\section*{Power-law elastic stopping: a wrong variable of integration}

The elastic (nuclear) stopping cross section follows from the Lindhard--Nielsen--Scharff (LNS) scaled cross section by one integration. The attempt in Section~\ref{sec:wrong} does this integration \textbf{wrongly}, and its result is false. Section~\ref{sec:setup} holds the premises shared by the attempt and the mended derivation.

\section{Premises and the scaled cross section}\label{sec:setup}

\paragraph{Collision.} A projectile of mass $m_1$, nuclear charge $Z_1e$, speed $v$ and laboratory energy $E_0=m_1v^2/2$ meets a free atom of mass $m_2$ and nuclear charge $Z_2e$ at rest. The motion is classical, nonrelativistic and elastic, in a repulsive central potential
\begin{equation}\label{eq:V}
V(r)=\frac{k}{a}\,U\!\left(\frac{r}{a}\right),\qquad k=\frac{Z_1Z_2e^2}{4\pi\epsilon_{\mathrm{vac}}}.
\end{equation}
Here $a$ is a screening length and $\epsilon_{\mathrm{vac}}$ the vacuum permittivity. The electrons of both partners enter through the dimensionless function $U$. With the reduced mass $\mu=m_1m_2/(m_1+m_2)$, the centre-of-mass energy and the reduced energy are
\begin{equation}\label{eq:eps}
E_r=\frac{\mu v^2}{2}=\frac{m_2E_0}{m_1+m_2},\qquad
\varepsilon=\frac{aE_r}{k}=\frac{a\,m_2E_0}{k(m_1+m_2)}.
\end{equation}
A centre-of-mass deflection $\theta$ transfers the momentum $2\mu v\sin(\theta/2)$, so the atom recoils with energy
\begin{equation}\label{eq:T}
T=T_{\max}\sin^2\frac{\theta}{2},\qquad T_{\max}=\frac{4m_1m_2}{(m_1+m_2)^2}\,E_0 .
\end{equation}

\paragraph{Impulse approximation.} For small $\theta$, integrate the transverse force along the straight line $r^2=b^2+z^2$, with impact parameter $b$, and divide the impulse by $\mu v$:
\begin{equation}\label{eq:impulse}
\theta=-\frac{b}{2E_r}\int_{-\infty}^{\infty}\frac{V'(r)}{r}\,dz .
\end{equation}
With $\beta=b/a$, $\zeta=z/a$ and $\rho^2=\beta^2+\zeta^2$ this reads
\begin{equation}\label{eq:G}
\frac{\varepsilon\theta}{2}=G(\beta),\qquad
G(\beta)=-\frac{\beta}{4}\int_{-\infty}^{\infty}\frac{U'(\rho)}{\rho}\,d\zeta .
\end{equation}
Take $G$ to fall monotonically from $\infty$ to $0$, so that it has an inverse.

\paragraph{Extrapolation.} The LNS premise is to replace $\theta/2$ by $\sin(\theta/2)$ in \eqref{eq:G} and to use the resulting cross section for all angles $0<\theta\le\pi$. Define
\begin{equation}\label{eq:t}
t=\varepsilon^2\sin^2\frac{\theta}{2},\qquad \eta=t^{1/2},\qquad T=T_{\max}\frac{t}{\varepsilon^2}.
\end{equation}
The ranges are $0<t\le\varepsilon^2$ and $0<\eta\le\varepsilon$. Inverting $\eta=G(\beta)$ and inserting $\beta(\eta)$ in $d\sigma=\pi a^2|d(\beta^2)|$ gives
\begin{equation}\label{eq:dsigma}
d\sigma=\pi a^2 f(\eta)\,\frac{d\eta}{\eta^2}
=\pi a^2 f(t^{1/2})\,\frac{dt}{2t^{3/2}},\qquad
f(\eta)=-\eta^2\,\frac{d(\beta^2)}{d\eta}\ge0 .
\end{equation}
The function $f$ is fixed by $U$ and contains no charge, mass or energy. This is the LNS scaling.

\paragraph{Power law.} Let $U(\rho)=C\rho^{-1/m}$ with $C>0$; the exponent $m$ is a pure number. The substitution $\zeta=\beta u$ in \eqref{eq:G} gives
\begin{equation}\label{eq:cm}
G(\beta)=c_mC\beta^{-1/m},\qquad
c_m=\frac{1}{4m}\int_{-\infty}^{\infty}\frac{du}{(1+u^2)^{1+1/(2m)}}
=\frac{1}{4m}\,B\!\left(\frac12,\frac{1+m}{2m}\right),
\end{equation}
with Euler's beta function $B$. In particular $c_1=1/2$, $c_{1/2}=\pi/4$ and $c_{1/3}=1$. Then $\beta^2=(c_mC/\eta)^{2m}$, and \eqref{eq:dsigma} yields
\begin{equation}\label{eq:f}
f=\lambda_m\,\eta^{1-2m}=\lambda_m\,t^{1/2-m},\qquad \lambda_m=2m\,(c_mC)^{2m}.
\end{equation}
For the Coulomb potential, $m=C=1$, this is $f=1/(2\eta)$. Then \eqref{eq:dsigma} becomes $d\sigma/d\theta=\pi a^2\cos(\theta/2)/[4\varepsilon^2\sin^3(\theta/2)]$, Rutherford's formula, which checks the normalisation. From here on $0<m<1$.

\paragraph{Wanted.} The stopping cross section $S_n$ and its reduced form $s_n$ are defined by
\begin{equation}\label{eq:Sdef}
S_n=\int T\,d\sigma=S_0\,s_n,\qquad
S_0=\frac{\pi a^2T_{\max}}{\varepsilon}=\frac{4\pi a k\,m_1}{m_1+m_2}.
\end{equation}
The unit $S_0$, an energy times an area, is independent of $E_0$.

\section{The attempt (wrong)}\label{sec:wrong}

A superscript $\mathrm{w}$ marks the wrong results. Insert \eqref{eq:t} and \eqref{eq:dsigma} in \eqref{eq:Sdef}:
\begin{equation}\label{eq:W1}
s_n=\frac{1}{\varepsilon}\int_0^{\varepsilon^2}t\,f(t^{1/2})\,\frac{dt}{2t^{3/2}} .\tag{W1}
\end{equation}
The attempt now argues: ``The weight $t$ cancels the denominator of the cross section, so $s_n$ is $1/\varepsilon$ times the integral of $f$ over all collisions, and these run from $t=0$ to $t=\varepsilon^2$.'' It writes
\begin{equation}\label{eq:W2}
s_n^{\mathrm w}=\frac{1}{\varepsilon}\int_0^{\varepsilon^2}f(t^{1/2})\,dt .\tag{W2}
\end{equation}
With $f=\lambda_mt^{1/2-m}$ it arrives at the wrong answer
\begin{equation}\label{eq:W3}
s_n^{\mathrm w}=\frac{\lambda_m}{\varepsilon}\,\frac{(\varepsilon^2)^{3/2-m}}{3/2-m}
=\frac{2\lambda_m}{3-2m}\,\varepsilon^{2-2m},\qquad S_n^{\mathrm w}=S_0\,s_n^{\mathrm w}.\tag{W3}
\end{equation}

\section{The symptom}\label{sec:symptom}

Since $t$, $\varepsilon$ and $f$ are pure numbers, $S_n^{\mathrm w}$ has the right dimension, and a check of units does not expose it. Three other checks do.

\paragraph{(a) The answer depends on an arbitrary length.} The power-law potential is $V=Kr^{-1/m}$ with $K=kCa^{1/m-1}$. The replacement $a\to2a$, $C\to2^{1-1/m}C$ leaves $K$, and hence every trajectory, unchanged. It must leave $S_n$ unchanged too.

Introduce the head-on distance of closest approach $r_c$, defined by $V(r_c)=E_r$:
\begin{equation}\label{eq:rc}
r_c=\left(\frac{K}{E_r}\right)^{m}=a\left(\frac{C}{\varepsilon}\right)^{m},\qquad
a^2\lambda_m\,\varepsilon^{-2m}=2m\,c_m^{2m}\,r_c^2 .
\end{equation}
In terms of $r_c$, the wrong result \eqref{eq:W3} is
\begin{equation}\label{eq:W4}
S_n^{\mathrm w}=\pi r_c^2\,T_{\max}\,c_m^{2m}\,\frac{4m}{3-2m}\;\varepsilon .\tag{W4}
\end{equation}
The replacement preserves $r_c$ and $T_{\max}$ but doubles $\varepsilon$. The attempt thus assigns two different stopping cross sections to one potential.

\paragraph{(b) The energy exponent contradicts the full orbit.} Without the impulse approximation, the classical deflection integral for this potential is
\begin{equation}\label{eq:orbit}
\theta=\pi-2\int_{r_{\min}}^{\infty}\frac{b\,dr}{r^2\sqrt{1-b^2/r^2-(r_c/r)^{1/m}}},
\end{equation}
where $r_{\min}$ is the zero of the radicand. Measuring $r$ in units of $r_c$ shows that, at given $m$, $\theta$ is a function of the single variable $x=(b/r_c)^2$. With $d\sigma=\pi r_c^2\,dx$,
\begin{equation}\label{eq:J}
S_n^{\mathrm{orbit}}=\pi r_c^2\,T_{\max}\,J_m,\qquad
J_m=\int_0^\infty\sin^2\frac{\theta(x)}{2}\,dx .
\end{equation}
At large $x$ the deflection is small, and by \eqref{eq:G} and \eqref{eq:cm} the integrand falls as $x^{-1/m}$. So $J_m$ is a finite number for $m<1$. From $r_c^2\propto E_0^{-2m}$ and $T_{\max}\propto E_0$ follows $S_n^{\mathrm{orbit}}\propto E_0^{1-2m}$. The attempt gives $E_0^{2-2m}$, one power too many.

\paragraph{(c) A part exceeds the whole.} Stay within the LNS cross section and keep the collisions with $\theta\ge\pi/3$, that is $\varepsilon/2\le\eta\le\varepsilon$. Their cross section is
\begin{equation}\label{eq:hard}
\sigma_{\mathrm h}=\pi a^2\left[\beta^2(\varepsilon/2)-\beta^2(\varepsilon)\right]
=\pi r_c^2\,c_m^{2m}\,(4^m-1).
\end{equation}
Each of them transfers at least $T_{\max}/4$, and the remaining collisions add a positive amount. Hence
\begin{equation}\label{eq:bound}
S_n\ge S_{\mathrm h}=\tfrac14\,T_{\max}\,\sigma_{\mathrm h}.
\end{equation}
Comparison with \eqref{eq:W4} shows that the attempt violates this bound whenever
\begin{equation}\label{eq:epsh}
\varepsilon<\varepsilon_{\mathrm h}=\frac{(3-2m)(4^m-1)}{16m}.
\end{equation}
The bound and the attempt start from the same $d\sigma$. The fault therefore lies in the integration, not in the extrapolation.

\section{The faulty line}\label{sec:fault}

Line \eqref{eq:W1} is right, and \eqref{eq:W3} is a correct evaluation of \eqref{eq:W2}. The fault is the step to \eqref{eq:W2}. The weight $t$ does not cancel $2t^{3/2}$; it leaves
\begin{equation}\label{eq:jac}
t\,\frac{dt}{2t^{3/2}}=\frac{dt}{2t^{1/2}}=d(t^{1/2})=d\eta .
\end{equation}
So $f$ is to be integrated over $t^{1/2}$, not over $t$. Writing $dt=2\eta\,d\eta$ in place of $d\eta$ gives every collision a spurious weight $2\eta$. For any $f\ge0$ with a finite, nonzero integral,
\begin{equation}\label{eq:mean}
\frac{s_n^{\mathrm w}}{s_n}
=\frac{\int_0^\varepsilon2\eta\,f(\eta)\,d\eta}{\int_0^\varepsilon f(\eta)\,d\eta}\le2\varepsilon ,
\end{equation}
because $\eta\le\varepsilon$ throughout. For $\varepsilon<1/2$ the slip thus underestimates the stopping, whatever the screening function.

\section{The mended derivation}\label{sec:mended}

Insert \eqref{eq:jac} in \eqref{eq:W1} and change the upper limit with the variable, from $t=\varepsilon^2$ to $\eta=\varepsilon$:
\begin{equation}\label{eq:sn}
s_n(\varepsilon)=\frac{1}{\varepsilon}\int_0^{\varepsilon}f(\eta)\,d\eta .
\end{equation}
For the power law \eqref{eq:f} the integral converges at $\eta=0$ when $m<1$, and
\begin{equation}\label{eq:snpower}
\boxed{\,s_n=\frac{\lambda_m}{\varepsilon}\int_0^\varepsilon\eta^{1-2m}\,d\eta
=\frac{\lambda_m}{2(1-m)}\,\varepsilon^{1-2m}\,}
\end{equation}
By \eqref{eq:Sdef} and \eqref{eq:rc}, the dimensional form is
\begin{equation}\label{eq:Sn}
S_n=\pi r_c^2\,T_{\max}\,c_m^{2m}\,\frac{m}{1-m}.
\end{equation}
The premises are classical, nonrelativistic, elastic binary collisions, the extrapolated impulse cross section, and a repulsive potential $V\propto r^{-1/m}$ at all distances with $0<m<1$.

The three checks are now passed.
\begin{itemize}
\item[(a)] Equation \eqref{eq:Sn} contains $a$ and $C$ through $r_c$, which is fixed by $K$ and $E_r$. Rescaling $a$ at fixed $K$ changes nothing.
\item[(b)] It has the form \eqref{eq:J}, with $c_m^{2m}m/(1-m)$ in place of $J_m$, and scales as $E_0^{1-2m}$.
\item[(c)] The ratio $S_{\mathrm h}/S_n=(4^m-1)(1-m)/(4m)$ is below $3/4$, since convexity gives $4^m-1<3m$ for $0<m<1$.
\end{itemize}

The coefficient can be checked at $m=1/2$. There the potential and centrifugal terms in \eqref{eq:orbit} combine into $(b^2+r_c^2)/r^2$, so that
\begin{equation}\label{eq:half}
\theta=\pi\left(1-\sqrt{\frac{x}{1+x}}\right).
\end{equation}
Quadrature of \eqref{eq:J} gives $J_{1/2}=0.7952$. The mended formula has $\pi/4=0.7854$ in its place, lower by $1.2$ per cent at every energy. The attempt has $\pi\varepsilon/4$, which vanishes as $\varepsilon\to0$.

\section{Size of the error: Bi$^+$ on Au}\label{sec:size}

Dividing \eqref{eq:W3} by \eqref{eq:snpower} gives
\begin{equation}\label{eq:ratio}
\frac{s_n^{\mathrm w}}{s_n}=\frac{4(1-m)}{3-2m}\,\varepsilon .
\end{equation}
The strength $C$ has dropped out. The two results cross at $\varepsilon=(3-2m)/[4(1-m)]$, so a numerical comparison at that one energy would miss the slip. Below it, the factor by which the attempt falls short grows as $1/\varepsilon$.

\paragraph{Data.} Take Bi$^+$ with $E_0=1000$~eV, $Z_1=83$ and $m_1=208.98$~amu, incident on Au with $Z_2=79$ and $m_2=196.97$~amu. Fix the screening length by the Lindhard convention, with the Bohr radius $a_0$:
\begin{equation}\label{eq:a}
a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}}.
\end{equation}
Then $a=0.00766$~nm, $k=9440$~eV\,nm, $E_r=485$~eV and $T_{\max}=999$~eV. The reduced energy is $\varepsilon=3.93 \times 10^{-4}$, and the stopping unit is $S_0=468$~eV\,nm$^2$.

\paragraph{Model.} Assume a power law with $1/m=3$ and $C=3$. Assume a target of randomly placed atoms with number density $n=60$~nm$^{-3}$, struck in independent binary collisions, so that the mean elastic energy loss per unit path is $nS_n$. The stopping values below belong to this model and are not properties of gold. With $m=1/3$, one finds $\lambda_{1/3}=1.39$ and $r_c=0.151$~nm.

\begin{center}
\begin{tabular}{lcc}
\hline
 & attempt (wrong) & mended \\
\hline
formula for $s_n$ & $\frac67\lambda_{1/3}\,\varepsilon^{4/3}$ & $\frac34\lambda_{1/3}\,\varepsilon^{1/3}$ \\
$s_n$ & $3.43 \times 10^{-5}$ & $0.0762$ \\
$S_n$ (eV\,nm$^2$) & $0.0160$ & $35.6$ \\
$nS_n$ (eV/nm) & $0.962$ & $2140$ \\
\hline
\end{tabular}
\end{center}

The ratio is $8\varepsilon/7=4.50 \times 10^{-4}$: the attempt is too small by a factor of $2220$. By \eqref{eq:mean}, any other screening function with the same $a$ would give a factor of at least $1270$.

Check (c) exposes the error without the mended result. Here $\varepsilon$ lies below $\varepsilon_{\mathrm h}=0.257$. The collisions with $\theta\ge\pi/3$ contribute at least $S_{\mathrm h}=10.5$~eV\,nm$^2$, which is $653$ times the supposed total.

At which energies does check (c) expose the attempt? The figure shows $s_n$, $s_n^{\mathrm w}$ and the lower bound $S_{\mathrm h}/S_0$ against $\varepsilon$ on logarithmic axes, for the model with $1/m=3$ and $C=3$. The mended result runs parallel to the bound and above it, with slope $1/3$, whereas the attempt, with slope $4/3$, meets the mended result only at $\varepsilon=7/8$ and lies below the bound for all $\varepsilon<\varepsilon_{\mathrm h}=0.257$, a range that includes the Bi$^+$ example by a wide margin.

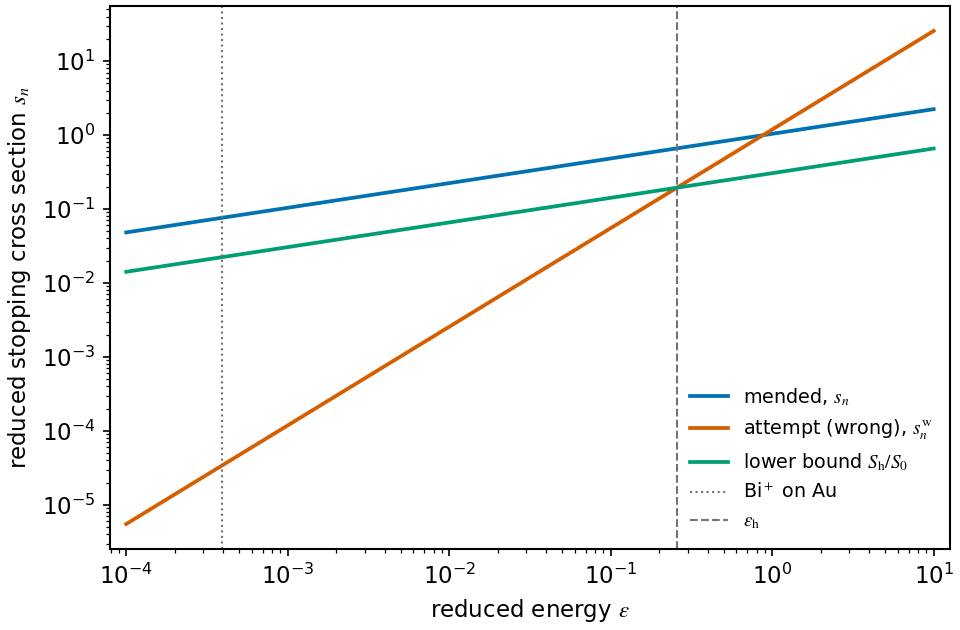

\paragraph{Consequence for the path length.} Treat the elastic loss as continuous and omit electronic loss. Since $S_n\propto E^{1-2m}$ at projectile energy $E$, the path to rest is
\begin{equation}\label{eq:path}
L=\int_0^{E_0}\frac{dE}{nS_n(E)}=\frac{E_0}{2m\,nS_n(E_0)},
\end{equation}
which is $0.70$~nm in the model. With $S_n^{\mathrm w}$ the integrand is proportional to $E^{-4/3}$ and the integral diverges at $E=0$: the attempt predicts an ion that does not come to rest within any finite path.